# Zero-chirp detuning of a field-shifted absorption line

**The result.** An absorption line at energy $E_0$ has the Lorentzian half width $g$ at half maximum. Light of photon energy $E$ is detuned from it by $D=E_0-E$. A small shift of the line, at fixed strength and width, changes the refractive index $n$ and the extinction coefficient $k$ in the ratio

$$\alpha\equiv\frac{dn}{dk}=\frac{D^2-g^2}{2Dg}.$$

This chirp parameter vanishes at $D=g$ and approaches $D/(2g)$ in relative terms for $D\gg g$.

**Premises and conventions.** Fields vary as $e^{-i\omega t}$, and the complex index is $N=n+ik$ with $k>0$ for absorption. The relative permittivity is a real constant background plus one line:

$$N^2=n_b^2+\chi,\qquad \chi=\frac{A}{D-ig},\qquad A>0,\ g>0 .$$

The line is weak, so $N$ is taken to first order in $\chi$. The photon energy and $n_b$ stay fixed while $E_0$ moves. The comments below take the result phrase by phrase, and where one of them relaxes a premise it says so.

---

### 1. On “Lorentzian”: why the index has no freedom of its own

Multiply numerator and denominator of $\chi$ by $D+ig$:

$$\chi=A\,\frac{D+ig}{D^2+g^2}.$$

The imaginary part is $Ag/(D^2+g^2)$. It peaks at $D=0$ and falls to half its peak at $|D|=g$, so $g$ is the half width.

The real part follows from the imaginary part by causality. As a function of a photon energy $E'$, the response $F(E')=1/(E_0-E'-ig)$ has its one pole at $E'=E_0-ig$, in the lower half-plane, and it decays at infinity. Closing the contour in the upper half-plane gives

$$\mathrm{P}\!\!\int_{-\infty}^{\infty}\frac{F(E')}{E'-E}\,dE'=i\pi F(E).$$

The imaginary part of this equation expresses $\mathrm{Re}\,F$ through $\mathrm{Im}\,F$. Pair the points $E'=E\pm t$, at which the detuning is $D\mp t$. The principal value then becomes an ordinary integral:

$$\mathrm{Re}\,F=\frac1\pi\int_0^\infty\frac{4Dg\,dt}{[(D-t)^2+g^2][(D+t)^2+g^2]}=\frac{D}{D^2+g^2}.$$

The Lorentzian absorption thus brings its dispersive partner with it, and a shift of the line moves both together.

### 2. On “index and extinction”: from permittivity to $n$ and $k$

The square root of $n_b^2+\chi$, to first order in $\chi$, is $N=n_b+\chi/(2n_b)$. With $B=A/(2n_b)$,

$$n=n_b+\frac{BD}{D^2+g^2},\qquad k=\frac{Bg}{D^2+g^2}.$$

Since $n_b$ is real, the same real factor $1/(2n_b)$ multiplies both parts of $\chi$. It therefore drops out of any ratio of their changes.

### 3. On “shifted slightly”: which derivative is meant

The symbol $dn/dk$ does not mean that $n$ is a function of $k$ over the whole spectrum. Both quantities depend on the one parameter $E_0$, and the ratio compares their responses to it. At fixed $E$ one has $dD=dE_0$. The quotient rule gives

$$\frac{\partial n}{\partial D}=B\,\frac{(D^2+g^2)-2D^2}{(D^2+g^2)^2}=-B\,\frac{D^2-g^2}{(D^2+g^2)^2},$$

$$\frac{\partial k}{\partial D}=-B\,\frac{2Dg}{(D^2+g^2)^2}.$$

For $D\neq0$ the second derivative is nonzero, and division yields

$$\frac{dn}{dk}=\frac{D^2-g^2}{2Dg}.$$

The strength $B$ cancels, and so does the sign of the shift. A red shift ($dE_0<0$) and a blue shift have the same $\alpha$. For a red shift at $D>g$, both $n$ and $k$ rise.

### 4. On the squares: the result as an angle

The quadratic form of the numerator has a short origin. Write $D-ig=\rho e^{-i\theta}$ with $\rho=\sqrt{D^2+g^2}$ and $0<\theta<\pi$, so that $\cot\theta=D/g$. Differentiating the pole squares it:

$$dN=-\frac{B}{(D-ig)^2}\,dD=-\frac{B}{\rho^2}\,e^{2i\theta}\,dD .$$

The real part of $dN$ is $dn$ and the imaginary part is $dk$. Hence

$$\alpha=\cot2\theta=\frac{\cot^2\theta-1}{2\cot\theta},$$

which is the same formula. The line's own contribution to $N$ points along $\theta$ in the complex plane, whereas its change points along $2\theta$, up to a sign. At $D=g$ one has $\theta=\pi/4$. The contribution then has equal real and imaginary parts, but its change is purely imaginary.

### 5. On “vanishes at $D=g$” and “grows as $D/(2g)$”

Divide the numerator term by term:

$$\alpha=\frac{D}{2g}-\frac{g}{2D}.$$

The difference from the far-detuned form is exactly $-g/(2D)$ within the model, and it tends to zero as $D\to\infty$. The derivative

$$\frac{d\alpha}{dD}=\frac1{2g}+\frac{g}{2D^2}$$

is positive, so $\alpha$ climbs from $-\infty$ at $D\to0^+$ to $+\infty$ and crosses zero once for $D>0$. Because $\alpha$ is odd in $D$, there is a second zero at $D=-g$, with the photon energy above the line.

How far from the line must the light be tuned before $D/(2g)$ can stand in for the full chirp parameter? The plot shows both against $D/g$ on the low-energy side, with the strength and width of the line held fixed. At $D=g$ the full result crosses zero while the far-detuned form still gives 1/2, and the gap between them closes only gradually as the detuning grows.

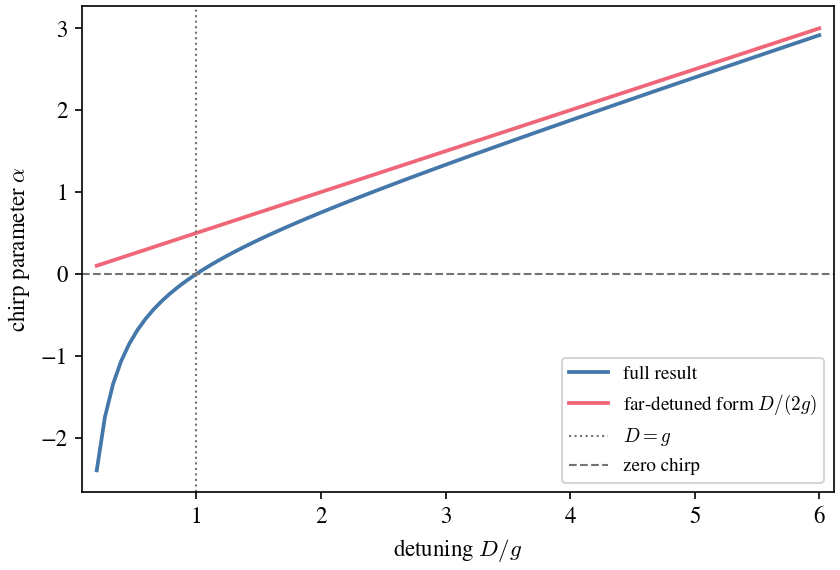

At $D=0$ the extinction is stationary while the index is not. The small shift then acts on the phase alone to first order, and $\alpha$ has a pole.

Solving $D^2-2\alpha gD-g^2=0$ for the positive root gives the detuning that belongs to a wanted chirp parameter:

$$D=g\left(\alpha+\sqrt{\alpha^2+1}\right).$$

If a line is specified by its full width $w=2g$, the same result reads $\alpha=D/w-w/(4D)$, and the zero lies at $D=w/2$.

### 6. On the zero: it is not the steepest point of the absorption

The zero of $\partial n/\partial D$ at $D=g$ is the maximum of the dispersive curve $D/(D^2+g^2)$. The steepest point of the absorption lies elsewhere. The size of its slope is proportional to $D/(D^2+g^2)^2$, whose derivative vanishes when

$$(D^2+g^2)-4D^2=0,\qquad D=\frac{g}{\sqrt3}.$$

Inserting both detunings into $|\partial k/\partial D|$ gives $B/(2g^2)$ at $D=g$ and $9B/(8\sqrt3\,g^2)$ at $D=g/\sqrt3$. Their ratio is $4/(3\sqrt3)$. This is the fraction of the greatest small-signal absorption change that remains at zero chirp. At the steepest point itself, $\alpha=-1/\sqrt3$.

### 7. On “chirp”: from $dn/dk$ to the light that leaves the guide

Let the wells fill part of a waveguide that is lossless without the line. In the scalar approximation its real mode profile $u$ obeys

$$\left(\nabla_\perp^2+k_0^2\varepsilon\right)u=\beta^2u,\qquad k_0=\omega/c,\quad \beta=k_0n_{\rm eff}.$$

Treat $\chi$ in the wells as a first-order perturbation. Multiplying the perturbed equation by $u$ and integrating over the cross-section removes the change of the profile, because the transverse operator is symmetric for a guided mode. What remains is

$$\delta(\beta^2)=k_0^2\,\Gamma\chi,\qquad \Gamma=\frac{\int_{\rm wells}u^2\,dS}{\int u^2\,dS}.$$

With $\delta(\beta^2)=2\beta\,\delta\beta$, the complex effective index changes by $\Gamma\chi/(2n_{\rm eff})$. The prefactor is real, so the modal ratio of index change to extinction change is again $\alpha$. From here on, $n$ and $k$ denote the modal quantities.

After a length $L$ the phase is $\Phi=k_0Ln$ and the power is $P\propto e^{-2k_0Lk}$. Therefore

$$d\Phi=k_0L\,dn,\qquad d\ln P=-2k_0L\,dk,\qquad d\Phi=-\frac{\alpha}{2}\,d\ln P .$$

Let the line move slowly compared with both the transit time and $\hbar/g$, so that these static relations hold at each instant. The output field varies as $e^{i(\Phi-\omega t)}$, and its instantaneous angular frequency is

$$\omega-\frac{d\Phi}{dt}=\omega+\frac{\alpha}{2}\,\frac{d\ln P}{dt}.$$

At $\alpha=0$ the power changes without a frequency excursion, to first order in the shift. With the opposite time factor $e^{+i\omega t}$ the field phase is $-\Phi$, while $\alpha=dn/dk$ keeps its sign.

### 8. On “slightly”, once more: the shift need not be small

For a finite shift from $D_1$ to $D_2$ the difference of the two pole terms can be taken without expansion in the shift:

$$\frac1{D_2-ig}-\frac1{D_1-ig}=\frac{D_1-D_2}{(D_1-ig)(D_2-ig)}.$$

The denominator equals $D_1D_2-g^2-ig(D_1+D_2)$. Its reciprocal has real and imaginary parts in the ratio

$$\bar\alpha=\frac{\Delta n}{\Delta k}=\frac{D_1D_2-g^2}{g(D_1+D_2)},\qquad D_1+D_2\neq0 .$$

This returns the differential result for $D_1=D_2=D$. The net phase change between the two states vanishes when $D_1D_2=g^2$, that is, when $g$ is the geometric mean of the two detunings. For a red shift of size $s=D_1-D_2$ with both detunings positive, the starting point must be

$$D_1=\frac s2+\sqrt{\frac{s^2}{4}+g^2}.$$

Equal phases at the two end states do not mean zero chirp in between. Along the way $D$ passes through $g$, where $n$ has its maximum, so the phase rises and returns.

### 9. On “fixed strength and width”: what these words protect

Let the strength and the width follow the line with $dA/A=u\,dE_0$ and $dg=v\,dE_0$. The change of the complex index is then

$$dN=B\left[\frac{u}{D-ig}-\frac{1-iv}{(D-ig)^2}\right]dE_0 .$$

At $D=g$ use $1/(1-i)=(1+i)/2$ and $1/(1-i)^2=i/2$:

$$dN=\frac{B}{2g^2}\left[(ug-v)+i(ug-1)\right]dE_0,\qquad \alpha(D=g)=\frac{v-ug}{1-ug},\quad ug\neq1 .$$

With fixed strength and width, $u=v=0$ and the zero is recovered. If the width alone changes, the chirp parameter at $D=g$ equals $dg/dE_0$. The zero stays at $D=g$ when $v=ug$; otherwise $\alpha$ does not vanish there.

### 10. On the weak line: the rotation by the total index

Now drop the first-order expansion and consider a uniform medium. From $N^2=n_b^2+\chi$ follows $dN=d\chi/(2N)$. If $N=|N|e^{i\varphi}$, division by $N$ turns the change back by $\varphi$, and comment 4 becomes

$$\alpha=\cot(2\theta-\varphi),\qquad \tan\varphi=\frac kn .$$

The zero on the low-energy side now requires $\theta=\pi/4+\varphi/2$. Since $D=g\cot\theta$,

$$D=g\,(\sec\varphi-\tan\varphi)=g\,\frac{\sqrt{n^2+k^2}-k}{n}.$$

This is an implicit condition, because $n$ and $k$ are taken at that same detuning. For $k>0$ the factor is smaller than one, so a strong line has its zero-chirp point closer to the line centre. As $k/n\to0$ the factor tends to one and $D=g$ returns.

### 11. On the single pole: the mirror term

A real field must produce a real polarisation, which requires $\chi(-E)=\chi(E)^*$ for real $E$. The single pole lacks this symmetry. Adding $A/(E_0+E+ig)$ restores it. With $S=E_0+E$, the shift now gives

$$\frac{d\chi}{dE_0}=-A\left[\frac1{(D-ig)^2}+\frac1{(S+ig)^2}\right].$$

The second term has the relative modulus

$$r=\frac{D^2+g^2}{S^2+g^2}.$$

For $r<1$ it can turn the direction of the change by at most $\arcsin r$. The angle $2\theta$ of comment 4 is therefore uncertain by no more than this amount when the mirror term is left out.

---

### Numerical illustration: phase modulation with InGaAsP wells on silicon

The photon energy lies 30 meV below the absorption line of the wells. The model takes an assumed half width of 5 meV, an assumed red shift of 10 meV under the drive field and an assumed vacuum wavelength of 1550 nm. Strength and width are fixed, and the weak-line and modal premises of comments 2 and 7 apply. The numbers belong to this model.

**Small signal.** At the starting detuning,

$$\alpha=\frac{D^2-g^2}{2Dg}$$

has the value 2.92. The far-detuned form $D/(2g)$ would give 3. Including the mirror term of comment 11 changes $\alpha$ by 0.037 %.

**Full swing.** The shift takes the detuning from $D_1$ = 30 meV to $D_2$ = 20 meV, where the small-signal value has fallen to 1.88. The ratio for the whole swing follows from comment 8 and is $\bar\alpha$ = 2.30.

**Price of a phase shift of $\pi$.** Choose the length so that $\Delta\Phi=k_0L\,\Delta n=\pi$. Then $\Delta\ln P=-2\pi/\bar\alpha$, and the attenuation rises by

$$\frac{10}{\ln10}\,\frac{2\pi}{\bar\alpha}\ \text{dB},$$

which is 11.9 dB. The chirp parameter counts this change and not the attenuation already present. The latter follows from $k\propto1/(D^2+g^2)$:

$$\frac{k_1}{k_2-k_1}=\frac{D_2^2+g^2}{D_1^2-D_2^2},\qquad \frac{k_2}{k_2-k_1}=\frac{D_1^2+g^2}{D_1^2-D_2^2}.$$

| State | Detuning (meV) | Attenuation by the line (dB) |
|---|---:|---:|
| before the shift | 30 | 10.1 |
| after the shift | 20 | 21.9 |

**The zero-chirp point of the same line.** The photon energy is kept below the line. For a small signal the zero then lies at a detuning of 5 meV. For equal output phases at the two ends of the same 10 meV swing, the detuning must start at 12.1 meV and end at 2.07 meV.